Poisson limit on the number of Bi atoms in 30 nm silicon sites

PROBLEM

Bi ions are implanted into silicon through a mask with M = 64 disjoint square windows, each of side a = 30 nm. The windows define the sites of a donor array. The mean dose is D = 2 × 10¹¹ cm⁻².

Premises and conventions:
– Each ion carries one Bi atom. The mask stops every ion that falls outside the windows.
– The number n of a site is the number of Bi atoms that enter through its window.
– N ions fall on a scanned area S, and D = N/S. Their points of impact are independent of each other and uniformly distributed over S.
– The limit N → ∞, S → ∞ is taken at fixed D, a and M.

(a) Derive the joint distribution of the numbers n₁, …, n_M, and from it the distribution of n in one site.
(b) Find the mean, the standard deviation and the relative standard deviation of n, and the probability of an empty site.
(c) Find the expected number of empty sites in the array and the probability that no site is empty. Which dose raises this probability to Q = 0.99?
(d) Which dose gives a relative standard deviation r = 0.1?
(e) Which dose gives a site the greatest probability of holding exactly one Bi atom? Find an upper bound, valid at every dose, on the probability that all M sites hold exactly one.

SOLUTION

(a) Distribution

A window has the area

A = a² = (30 nm)² = 900 nm² = 9.00 × 10⁻¹² cm².

A given ion enters a given window with probability p = A/S. Since S = N/D,

p = DA/N = λ/N, with λ = DA.

The product λ is a pure number, because D is a number per area.

Let K = n₁ + … + n_M be the number of ions that enter any of the windows. The other N − K ions miss all of them, each with probability 1 − Mp. Counting the ways to assign the ions gives the multinomial law

P(n₁, …, n_M) = N! / [n₁! … n_M! (N − K)!] · p^K · (1 − Mp)^(N−K).

With p = λ/N this becomes

P = {N! / [(N − K)! N^K]} · {λ^K / (n₁! … n_M!)} · (1 − Mλ/N)^N · (1 − Mλ/N)^(−K).

Now let N → ∞ at fixed λ, M and K:
– The first brace is the product of the K factors 1 − j/N with j = 0, …, K − 1. It tends to 1.
– The factor (1 − Mλ/N)^N tends to e^(−Mλ).
– The factor (1 − Mλ/N)^(−K) tends to 1.

Because λ^K = λ^(n₁) · … · λ^(n_M), the limit is a product with one factor for each site:

P(n₁, …, n_M) = P(n₁) · … · P(n_M), where P(n) = λⁿ e^(−λ) / n!.

The number in one site is therefore Poisson distributed with parameter λ = DA, and the numbers in different sites are independent.

(b) Mean, spread and empty sites

The sums run over n = 0, 1, 2, …

⟨n⟩ = Σ n λⁿ e^(−λ)/n! = λ e^(−λ) Σ λⁿ/n! = λ

⟨n(n − 1)⟩ = λ² e^(−λ) Σ λⁿ/n! = λ²

The variance follows as

σ² = ⟨n(n − 1)⟩ + ⟨n⟩ − ⟨n⟩² = λ² + λ − λ² = λ.

Hence

σ = √(DA), σ/⟨n⟩ = 1/√(DA), P(0) = e^(−DA).

For the given dose:

⟨n⟩ = (2 × 10¹¹ cm⁻²) · (9.00 × 10⁻¹² cm²) = 1.80
σ = √1.80 = 1.34
σ/⟨n⟩ = 0.745
P(0) = e^(−1.80) = 0.165

The total number N was held fixed in the derivation. The spread between sites is thus present even when the total dose has no error.

(c) An array without empty sites

Each site is empty with probability e^(−λ), so the expected number of empty sites is

M e^(−λ) = 64 · 0.165 = 10.6.

By the independence found in (a), the probability that no site is empty is

P_full = (1 − e^(−λ))^M = 9.51 × 10⁻⁶.

This expression rises with λ, so the dose at which it equals Q is the least dose that meets the requirement. Solving P_full = Q gives

e^(−λ) = 1 − Q^(1/M),
λ_Q = −ln(1 − Q^(1/M)) = 8.76,
D_Q = λ_Q/A = 8.76 / (9.00 × 10⁻¹² cm²) = 9.73 × 10¹¹ cm⁻².

At this dose the relative standard deviation is 1/√λ_Q = 0.338.

(d) Dose for a prescribed spread

Setting 1/√(DA) = r gives

D_r = 1/(r²A) = 1 / [(0.1)² · 9.00 × 10⁻¹² cm²] = 1.11 × 10¹³ cm⁻².

The mean number per site is then 1/r² = 100. The ratio D_r/D_Q is 11.4, so for these data the requirement on the spread needs a higher dose than the requirement on empty sites.

(e) Exactly one Bi atom per site

The probability of single occupation is P(1) = λ e^(−λ). Its derivative,

dP(1)/dλ = (1 − λ) e^(−λ),

is positive for λ < 1 and negative for λ > 1. The maximum therefore lies at λ = 1, where

D₁ = 1/A = 1.11 × 10¹¹ cm⁻² and P(1) = 1/e = 0.368.

At D₁ a site is empty with the same probability 1/e, and it holds two or more Bi atoms with probability 1 − 2/e = 0.264.

The maximization of P(1) is shown in the plot of the occupation probabilities of one site against the dose, together with P_full from (c), for a = 30 nm and M = 64. P(1) peaks at D₁, where it meets P(0), while P_full is still close to zero. P_full rises only at higher doses, at which most sites hold two or more Bi atoms.

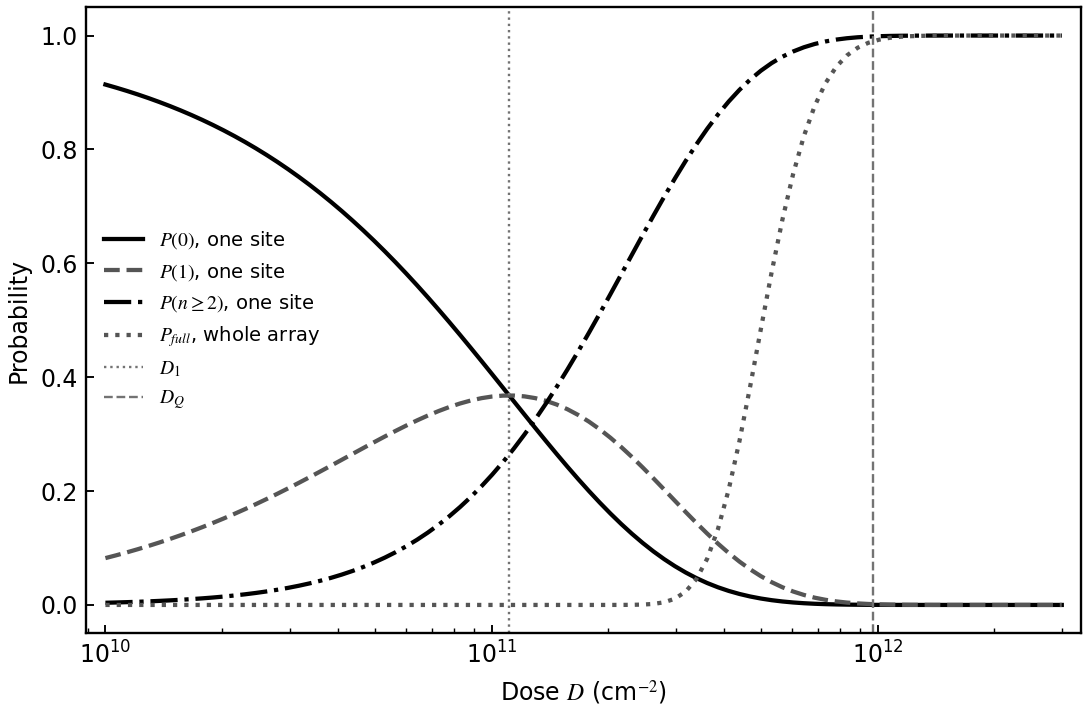

For the whole array, independence gives

P(all sites hold exactly one) = (λ e^(−λ))^M ≤ e^(−M) = 1.60 × 10⁻²⁸.

Under the stated premises, no choice of dose raises the probability above this bound.

RESULTS

(a) n is Poisson distributed with mean DA, independently for each site.
(b) ⟨n⟩ = 1.80; σ/⟨n⟩ = 0.745; P(0) = 0.165.
(c) Expected empty sites: 10.6; P_full = 9.51 × 10⁻⁶; D_Q = 9.73 × 10¹¹ cm⁻².
(d) D_r = 1.11 × 10¹³ cm⁻².
(e) D₁ = 1.11 × 10¹¹ cm⁻²; upper bound for the array: 1.60 × 10⁻²⁸.